# Appendix: Overheating of a finite slab in molecular-dynamics abrasion

A rigid tool slides at constant velocity $V$ over a slab of depth $L$ that is periodic in both lateral directions, with cell area $A$. The tool keeps its height and its lateral position. The atoms at the foot of the slab are held in place on average by a thermostat. The depth coordinate $z$ runs from the surface, $z=0$, to the thermostat, $z=L$, and heat flux is positive downward. All temperatures $\theta$ are rises above the thermostat temperature. The heat capacity per volume $C$, the phonon speed $v$ and the phonon mean free path $M$ are constants, the same for all phonons; this is the grey model.

The target is the steady surface heating, averaged over time and over the cell area,

$$\theta_s=\frac{F_tV}{Ak}\left(L+\frac{4M}{3}\right),\qquad k=\frac{CvM}{3}.$$

Here $F_t$ is the mean friction force and $k$ the bulk conductivity.

## Problem 1. Friction power and the mean heat flux

*The forces between atoms are conservative, and the slab energy has no drift over the averaging window. Find the mean heat flux into the thermostat. Then reduce the phonon transport equation to one dimension.*

**Solution.** Let $X(t)$ be the tool position along its path, so that $\dot X=V$, and let $U$ be the interaction energy of slab and tool. The force of the slab on the tool along the path is $-\partial U/\partial X$. The instantaneous friction force, counted positive when it opposes the motion, is therefore $\partial U/\partial X$.

Let $E$ be the kinetic energy of the slab atoms plus their mutual potential energy plus $U$. Newton's equations conserve $E$ except for the explicit motion of the tool and the heat $\dot Q$ drawn by the thermostat:

$$\frac{dE}{dt}=\frac{\partial U}{\partial X}\,V-\dot Q .$$

The time average of the left side vanishes because $E$ has no drift. Hence $\langle\dot Q\rangle=F_tV$. The rigid tool has no internal energy, so it takes no share of this power. The mean flux through the slab is

$$q=\frac{F_tV}{A}.$$

For the transport problem, let phonons travelling along the unit vector $\mathbf n$ carry the excess energy density $Cg/4\pi$ per solid angle. The function $g$ is a directional temperature rise. In the relaxation-time form of the grey model,

$$\frac{M}{v}\frac{\partial g}{\partial t}+M\,\mathbf n\cdot\nabla g=\theta-g,\qquad \theta=\int g\,\frac{d\Omega}{4\pi}.$$

The second equation states that scattering conserves energy. Take the average over time and over the cell. The time derivative drops out in the steady state, and the lateral derivatives integrate to zero by periodicity. With $\mu=n_z$ and a further average over azimuth,

$$M\mu\frac{\partial g}{\partial z}=\theta-g,\qquad \theta=\frac12\int_{-1}^{1}g\,d\mu,\qquad q=\frac{Cv}{2}\int_{-1}^{1}\mu g\,d\mu .$$

Integration of the first equation over $\mu$ gives $dq/dz=0$.

The boundary premises are these. Friction heat enters a plane surface layer of vanishing thickness. This layer absorbs all phonons that reach it and emits isotropically at its own temperature. The thermostat absorbs all arriving phonons and emits at zero rise. Both conditions are linear, so they keep their form under the average:

$$g(0,\mu>0)=\theta_s,\qquad g(L,\mu<0)=0.$$

The position and width of the scratch have dropped out of the equations for the mean.

## Problem 2. The diffusive and ballistic limits

*Find the conductivity of the bulk, and the surface heating when no phonon scatters inside the slab.*

**Solution.** In the bulk, take a uniform gradient $\theta'$. The function

$$g=\theta-\mu M\theta'$$

solves the transport equation, since $M\mu\,\partial g/\partial z=M\mu\theta'=\theta-g$. Its flux is

$$q=\frac{Cv}{2}\int_{-1}^{1}\mu\,(\theta-\mu M\theta')\,d\mu=-\frac{CvM}{3}\,\theta' .$$

This is Fourier's law with $k=CvM/3$. If it held up to both boundaries without temperature jumps, the surface heating would be

$$\theta_F=\frac{qL}{k}.$$

Without internal scattering, the downward phonons keep $g=\theta_s$ and the upward phonons keep $g=0$. Then

$$q=\frac{Cv}{2}\int_0^1\mu\,\theta_s\,d\mu=\frac{Cv\,\theta_s}{4},\qquad
\theta_s=\frac{4q}{Cv}=\frac{4M}{3}\,\frac{q}{k}.$$

In the ballistic limit the slab thus resists heat flow like a Fourier layer of depth $4M/3$. The mean free path cancels from $M/k$, so this resistance depends on the product $Cv$ alone.

## Problem 3. The interpolation for arbitrary depth

*Close the transport equation with a distribution linear in $\mu$, and match the phonon flux that each boundary emits. Find the surface heating for any ratio $L/M$.*

**Solution.** Write $g=\theta(z)+b\mu$. The flux formula gives $q=Cvb/3$, so

$$g=\theta(z)+\frac{3q}{Cv}\,\mu .$$

Multiply the transport equation by $\mu$ and integrate over all directions. The term $\theta\mu$ integrates to zero, which leaves

$$M\frac{d}{dz}\int_{-1}^{1}\mu^2g\,d\mu=-\int_{-1}^{1}\mu g\,d\mu .$$

The left side is $\tfrac23M\theta'$ and the right side is $-2q/(Cv)$. Hence $\theta'=-3q/(CvM)=-q/k$: the gradient inside the slab has its bulk value.

The downward and upward one-sided fluxes of the linear distribution are

$$q_\downarrow=\frac{Cv}{2}\int_0^1\mu g\,d\mu=\frac{Cv\theta}{4}+\frac q2,\qquad
q_\uparrow=\frac{Cv}{2}\int_{-1}^{0}(-\mu)g\,d\mu=\frac{Cv\theta}{4}-\frac q2 .$$

At the surface, $q_\downarrow$ must equal the emitted flux $Cv\theta_s/4$. At the thermostat, $q_\uparrow$ must vanish. This gives two equal temperature jumps:

$$\theta_s-\theta(0)=\frac{2q}{Cv}=\frac{2M}{3}\frac qk,\qquad
\theta(L)=\frac{2q}{Cv}=\frac{2M}{3}\frac qk .$$

The drop inside the slab is $\theta(0)-\theta(L)=qL/k$. The sum of the three parts is

$$\boxed{\theta_s=\frac qk\left(L+\frac{4M}{3}\right)=\frac{F_tV}{Ak}\left(L+\frac{4M}{3}\right)}$$

It reproduces both limits of Problem 2. Three consequences follow.

- The heating exceeds the Fourier value by the factor $\theta_s/\theta_F=1+4M/(3L)$. This factor is the overheating of the finite slab.
- The form $\theta_s=qL/k+4q/(Cv)$ shows that a thinner slab runs cooler at fixed $q$, but not below the floor $4q/(Cv)$.
- The surface temperature $\theta_s$ describes the emitting layer. The phonon temperature just beneath it is lower, $\theta(0)=(q/k)(L+2M/3)$. A temperature profile extrapolated from inside the slab to $z=0$ gives this second value.

## Problem 4. A bound from the transport equation

*The closure of Problem 3 replaces the angular distribution by a straight line. Find a lower bound on the heating that follows from the transport equation without this closure.*

**Solution.** Use $x=z/M$ and $\tau=L/M$, and define

$$u=\frac{\theta}{\theta_s}-\frac12,\qquad \Psi=\frac{4q}{Cv\,\theta_s},\qquad E_n(x)=\int_0^1\mu^{n-2}e^{-x/\mu}\,d\mu .$$

The ratio $\Psi$ compares the flux with its ballistic value. The heating is $\theta_s=4Mq/(3k\Psi)$, and the interpolation corresponds to $\Psi_i=1/(1+3\tau/4)$.

In the shifted variable $g/\theta_s-\tfrac12$ the boundaries emit $+\tfrac12$ and $-\tfrac12$. Integrate the transport equation along each ray and average over directions. The result is

$$u(x)=S(x)+\frac12\int_0^\tau E_1(|x-y|)\,u(y)\,dy,\qquad S(x)=\frac14\left[E_2(x)-E_2(\tau-x)\right].$$

Write this as $Bu=S$, and let $\langle f,h\rangle=\int_0^\tau fh\,dx$. The kernel is symmetric, and $\int_0^aE_1\,ds=1-E_2(a)$. Therefore, for any square-integrable $f$,

$$\langle f,Bf\rangle=\frac14\int_0^\tau\!\!\int_0^\tau E_1(|x-y|)\,[f(x)-f(y)]^2\,dx\,dy+\frac12\int_0^\tau f^2\,[E_2(x)+E_2(\tau-x)]\,dx .$$

This is positive for every nonzero $f$, so the solution $u$ is unique. Since $S$ is odd about the middle of the slab, $u$ is odd too.

The net flux at $x=0$ is the emitted flux minus the arriving flux:

$$\Psi=\frac12+E_3(\tau)-2\int_0^\tau uE_2\,dx=\frac12+E_3(\tau)-4\langle u,S\rangle .$$

The last step uses the oddness of $u$. The Cauchy–Schwarz inequality for the positive form $\langle f,Bh\rangle$ gives

$$\langle f,S\rangle^2=\langle f,Bu\rangle^2\le\langle f,Bf\rangle\,\langle u,Bu\rangle=\langle f,Bf\rangle\,\langle u,S\rangle .$$

Choose the straight line $f=\tau/2-x$. The double integral depends on $s=|x-y|$ alone and reduces to a single one. With

$$N=\frac12\int_0^\tau\left(\frac\tau2-s\right)E_2(s)\,ds,$$

$$D=\frac12\int_0^\tau(\tau-s)\,s^2E_1(s)\,ds+\int_0^\tau\left(\frac\tau2-s\right)^2E_2(s)\,ds,$$

the bounds are

$$\Psi\le\Psi_+=\frac12+E_3(\tau)-\frac{4N^2}{D},\qquad \theta_s\ge\frac{4M}{3\Psi_+}\,\frac qk .$$

For a slab one mean free path deep, $\tau=1$, the bound is $\Psi_+=$ 0.5534, while the interpolation has $\Psi_i=$ 0.5714. At this depth the transport equation therefore gives a heating at least 3.2 percent above the interpolation.

## Problem 5. A nitride slab scratched by diamond

*A slab 15 nm deep, standing for gallium nitride, is scratched by a rigid diamond tool at 100 m/s above a thermostat at 300 K. Find the mean surface heating, its parts, and the cell size that would reduce it to 5 K.*

**Solution.** The slab is a model system with the following assumed parameters:

- heat capacity $C=$ 3 × 10⁶ J m⁻³ K⁻¹;
- phonon speed $v=$ 4000 m/s;
- mean free path $M=$ 50 nm;
- mean friction force $F_t=$ 100 eV/Å;
- square cell with side 20 nm.

The results belong to this model. No thermal property of diamond enters, because the tool is rigid.

**Conductivity and flux.** The grey relation gives $k=CvM/3=$ 200 W m⁻¹ K⁻¹. The friction power is $F_tV=$ 1.60 × 10⁻⁵ W, and division by the cell area gives $q=$ 4.01 × 10¹⁰ W/m².

**Effective depth.** The ballistic addition is $4M/3=$ 66.7 nm, which is larger than the slab depth. The heat meets the resistance of a Fourier layer 81.7 nm deep. The boxed result of Problem 3 then gives

$\theta_s=(q/k)(L+4M/3)=$ 16.4 K.

The different measures of heating are:

| Quantity | Expression | Rise (K) |
|---|---|---|
| Fourier value without jumps | $qL/k$ | 3.00 |
| Phonon temperature beneath the surface | $(q/k)(L+2M/3)$ | 9.68 |
| Surface temperature, interpolation | $(q/k)(L+4M/3)$ | 16.4 |
| Surface temperature, lower bound of Problem 4 | $4Mq/(3k\Psi_+)$ | 16.8 |

The overheating factor is $1+4M/(3L)=$ 5.44. At $\tau=$ 0.300, the grey transport equation places the surface temperature at least 2.9 percent above the interpolation. The interpolated rise is 5.5 percent of the absolute thermostat temperature.

**Change of depth.** Let the depth double while $F_t$, $V$ and $A$ stay fixed. The surface heating rises to 19.4 K, because the added material adds $qL/k$. The overheating factor falls to 3.22, because the ballistic part stays the same while the Fourier part doubles. A smaller overheating factor thus goes together with a hotter surface.

The surface heating $\theta_s$ given by the interpolation is plotted against the slab depth $L$ on logarithmic axes, together with its Fourier and ballistic parts, for fixed $M=$ 50 nm, $k=$ 200 W m⁻¹ K⁻¹ and $q=$ 4.01 × 10¹⁰ W/m². In thin slabs it levels off at the floor $4q/(Cv)=$ 13.4 K, and in deep slabs it approaches the Fourier value $qL/k$. The two parts are equal at $L=4M/3=$ 66.7 nm, where the heating is twice either of them.

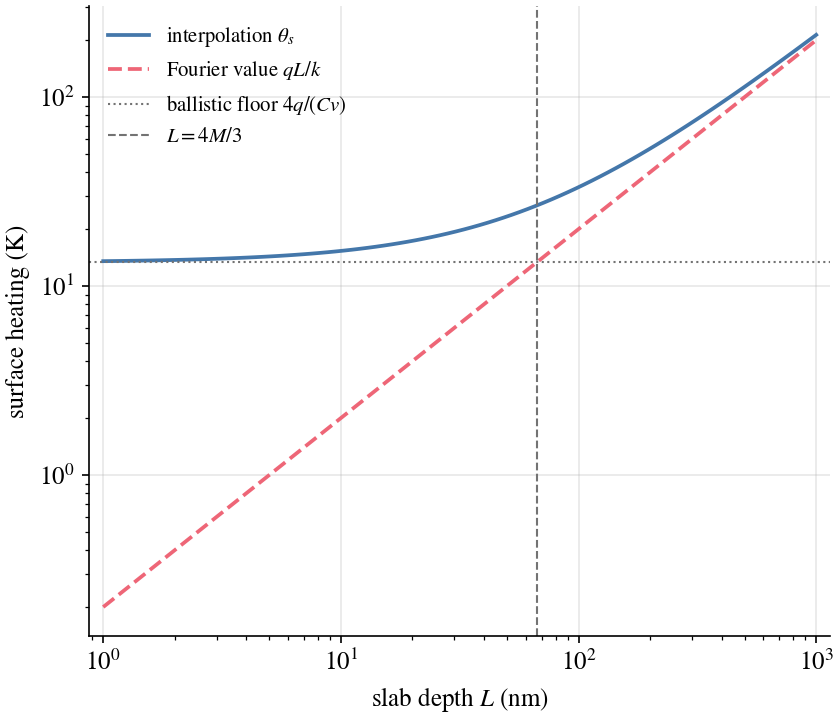

**Change of area.** Suppose that $F_t$ does not change when the cell is enlarged. For a target rise $\theta_g$ the boxed result requires

$$A=\frac{F_tV}{k\theta_g}\left(L+\frac{4M}{3}\right).$$

For $\theta_g=$ 5 K the side of the square cell must be 36.2 nm. At the original cell size, the same target requires a speed of 30.6 m/s if $F_t$ does not depend on speed.

**Mean and maximum.** The value $\theta_s$ is an average over the cell and over time. The largest local surface rise during the scratch is therefore at least $\theta_s$. A larger cell reduces the mean through the factor $1/A$; the equations for the mean do not determine the local maximum under the tool.